Relaxation line of a SiGe buffer in the 224 reciprocal-space map

Problem

A SiGe buffer, with Ge fraction g = 0.3, lies on a Si(001) substrate and is mapped by X-ray diffraction around the 224 reflection. The sample is described by the following model, and all numerical results are those of the model.

• The substrate is cubic and unstrained, with an assumed lattice parameter a_S = 0.543 nm.
• The stress-free alloy is cubic. Its lattice parameter follows the assumed linear law a_L = a_S(1 + bg), with an assumed coefficient b = 0.04.
• The stiffnesses of Si are C11 = 165.64 GPa and C12 = 63.94 GPa (compiled values, Oses 2018). The model assumes the same values for the alloy at each composition.
• The layer is uniform and linearly elastic, with a free top surface. Its in-plane strain is equal along the two in-plane cube axes, without shear, and its lattice is not tilted against the substrate.
• Each diffraction peak is taken to lie at its reciprocal-lattice point.

The scattering vector of a reflection with plane spacing d has length 2π/d. Its component q_x is taken along [110] and its component q_z along the surface normal [001]. The in-plane and normal lattice parameters of the layer are a∥ and a⊥. The degree of relaxation is

R = (a∥ − a_S)/(a_L − a_S),

so that R = 0 is the fully strained layer and R = 1 the fully relaxed one.

(a) Find the 224 positions of the substrate, the fully strained layer and the fully relaxed layer.

(b) Derive the direction in which the layer peak moves as R changes at fixed composition, and find the slope of the line joining the two limiting positions.

(c) Find how far the path of the peak departs from that straight line.

(d) In a made-up reading, the layer peak is displaced from the substrate peak by Δq_x = −0.292 nm⁻¹ and Δq_z = −0.653 nm⁻¹. Determine the composition and the degree of relaxation from this reading.

(e) What Ge fraction would follow from q_z alone if the layer were wrongly taken to be fully relaxed?

Solution

(a) Strain and peak positions

Label the cube axes 1, 2 and 3, with axis 3 along the normal. Strain is measured from the stress-free alloy, so the in-plane strain is ε11 = ε22 = ε = (a∥ − a_L)/a_L, negative in compression. The normal stress vanishes at the free surface and, since the layer is uniform, throughout the layer. Hooke's law for a cubic crystal gives

σ33 = C12(ε11 + ε22) + C11 ε33 = 0.

Hence ε33 = −Kε, with K = 2C12/C11 = 0.7720, and the lattice parameters of the layer are

a∥ = a_L(1 + ε),  a⊥ = a_L(1 − Kε).  (1)

The definition of R turns into ε = (1 − R)ε_P, where ε_P = (a_S − a_L)/a_L is the strain of the fully strained, or pseudomorphic, layer. With the data, a_L = 0.54952 nm and ε_P = −1.186 %. The fully strained layer has a∥ = a_S and a⊥ = 0.55455 nm.

Along the cube axes, the reciprocal-lattice vector hkl of this tetragonal cell has the components 2π(h/a∥, k/a∥, l/a⊥). For 224 the in-plane part points along [110] and has length 2π√8/a∥, so

q_x = 4√2 π/a∥,  q_z = 8π/a⊥.  (2)

The three positions are:

Substrate S: q_x = 32.728 nm⁻¹, q_z = 46.285 nm⁻¹
Fully strained layer P: q_x = 32.728 nm⁻¹, q_z = 45.321 nm⁻¹
Fully relaxed layer F: q_x = 32.340 nm⁻¹, q_z = 45.736 nm⁻¹

With q_z drawn upward, P lies directly below S, because the two lattices share a∥. The points S and F both belong to cubic cells, so they lie on the radial line q_z = √2 q_x through the origin.

(b) The relaxation line

Write the coordinates of F as q_x0 and q_z0. They are fixed by the composition. Equations (1) and (2) give the path of the peak with ε as its parameter:

q_x = q_x0/(1 + ε),  q_z = q_z0/(1 − Kε).  (3)

Differentiating gives dq_x/dε = −q_x/(1 + ε) and dq_z/dε = K q_z/(1 − Kε). Their ratio is the local slope,

dq_z/dq_x = −K (q_z/q_x)(1 + ε)/(1 − Kε).  (4)

The last factor tends to 1 as ε tends to zero. To leading order in the strain, the peak therefore moves along a line of slope

dq_z/dq_x = −(2C12/C11) q_z/q_x.  (5)

The same expression describes finite displacements from F. Multiplying out the denominators in (3) gives q_x − q_x0 = −ε q_x and q_z − q_z0 = Kε q_z. The strain cancels in the ratio, so the chord from F to any other point (q_x, q_z) of the path has the slope

m = (q_z − q_z0)/(q_x − q_x0) = −K q_z/q_x,  (6)

with q_z/q_x taken at that point. No expansion in ε enters (6).

The relaxation line is the chord that joins P and F. Evaluating (6) at P gives its slope,

m_P = −0.7720 × (45.321 nm⁻¹)/(32.728 nm⁻¹) = −1.069.

The local slope (4) runs from −1.047 at P to −1.092 at F, where it equals −K√2. The sign follows from (1): as the compressed layer relaxes, a∥ grows and a⊥ shrinks. Between P and F, q_x falls by 0.388 nm⁻¹ and q_z rises by 0.415 nm⁻¹. The line has a length of 0.568 nm⁻¹.

(c) Departure from the straight line

Let δ be the height of the path above the relaxation line at the same q_x. By (6),

δ = q_z − q_z0 − m_P(q_x − q_x0) = (m − m_P)(q_x − q_x0).

From (3) and (6), m = −K√2 (1 + ε)/(1 − Kε), and therefore

m − m_P = −K√2 (1 + K)(ε − ε_P)/[(1 − Kε)(1 − Kε_P)].

Multiply this by q_x − q_x0 = −q_x0 ε/(1 + ε). With √2 q_x0 = q_z0 and ε(ε − ε_P) = −ε_P² R(1 − R), the result is

δ = −K(1 + K) q_z0 ε_P² R(1 − R)/[(1 + ε)(1 − Kε)(1 − Kε_P)].  (7)

The departure vanishes at both ends and is negative between them, so the path runs below the line. It is of second order in ε_P, whereas the length of the line is of first order. To leading order the denominator of (7) is 1, and the magnitude is largest at R = 1/2:

|δ|max ≈ K(1 + K) q_z0 ε_P²/4 = 0.0022 nm⁻¹.

This is 0.39 % of the length of the relaxation line.

(d) Composition and relaxation from the reading

Adding the displacements to the coordinates of S places the layer peak at q_x = 32.436 nm⁻¹ and q_z = 45.632 nm⁻¹. Equation (2) then gives

a∥ = 4√2 π/q_x = 0.54789 nm,
a⊥ = 8π/q_z = 0.55077 nm.

In the combination a⊥ + K a∥ the strain cancels, by (1). The stress-free lattice parameter is therefore

a_L = (a⊥ + K a∥)/(1 + K) = 0.54951 nm.  (8)

The composition and the degree of relaxation follow:

g = (a_L/a_S − 1)/b = 0.300,
R = (a∥ − a_S)/(a_L − a_S) = (0.00489 nm)/(0.00651 nm) = 0.75.

The reading agrees with the stated composition. The buffer is 75 % relaxed and keeps an in-plane strain ε = a∥/a_L − 1 = −0.30 %.

Equation (6) gives the same answer as a construction on the map. Draw a line through the layer peak with slope −K q_z/q_x = −1.086. It meets the radial line q_z = √2 q_x at the fully relaxed position of that layer, q_x0 = 32.340 nm⁻¹, and 4√2 π/q_x0 is the a_L of (8).

Where does the reading lie between the fully strained and the fully relaxed layer? The map shows the path (3) and the relaxation line for g = 0.3, both continued a little beyond P, which lies directly below the substrate peak S, and beyond F, which lies on the radial line through S. Between P and F the two differ by at most about 0.0022 nm⁻¹, too little to see on this scale, and the reading lies on them about 75 % of the way from P to F.

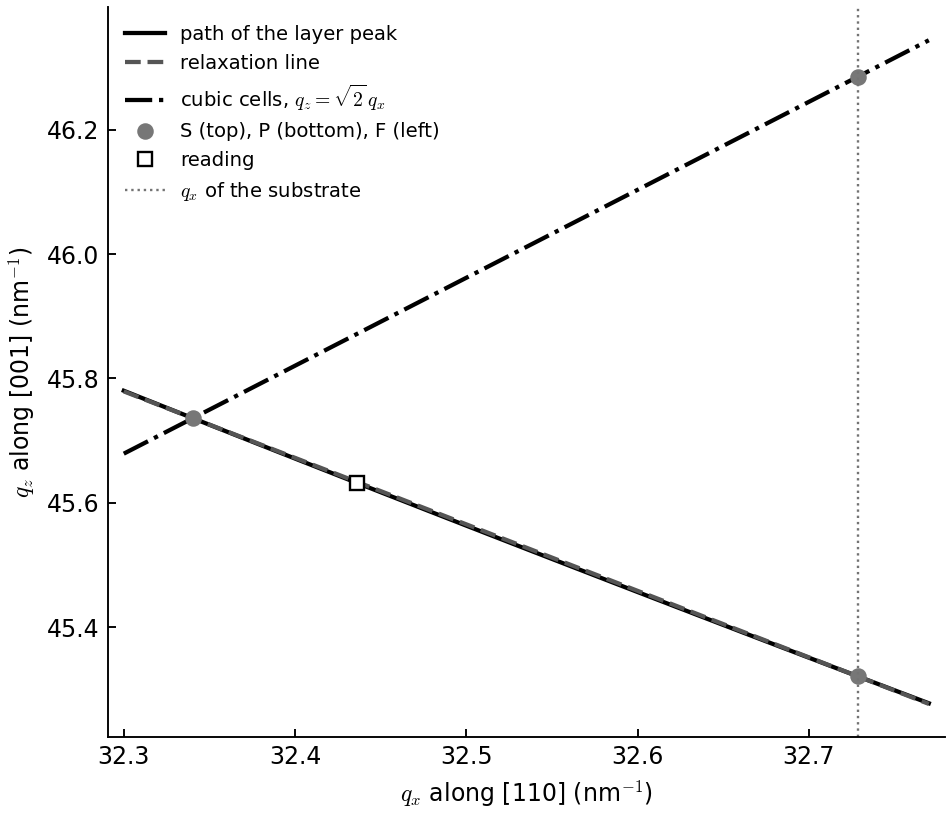

(e) Using q_z alone

Insert a_L = a_S(1 + bg) and the definition of R into (1):

a∥ = a_S(1 + bgR),  a⊥ = a_S{1 + bg[1 + K(1 − R)]}.  (9)

Taking the layer to be fully relaxed means identifying a⊥ with a_L. By (9), this yields the apparent Ge fraction

g_app = (a⊥/a_S − 1)/b = g[1 + K(1 − R)] = 0.358,

which exceeds the value found in (d) by 19 % of that value. The coordinate q_z fixes the single combination g[1 + K(1 − R)], so it cannot separate composition from relaxation. The coordinate q_x of the asymmetric reflection supplies the second combination, gR, and the two together determine g and R.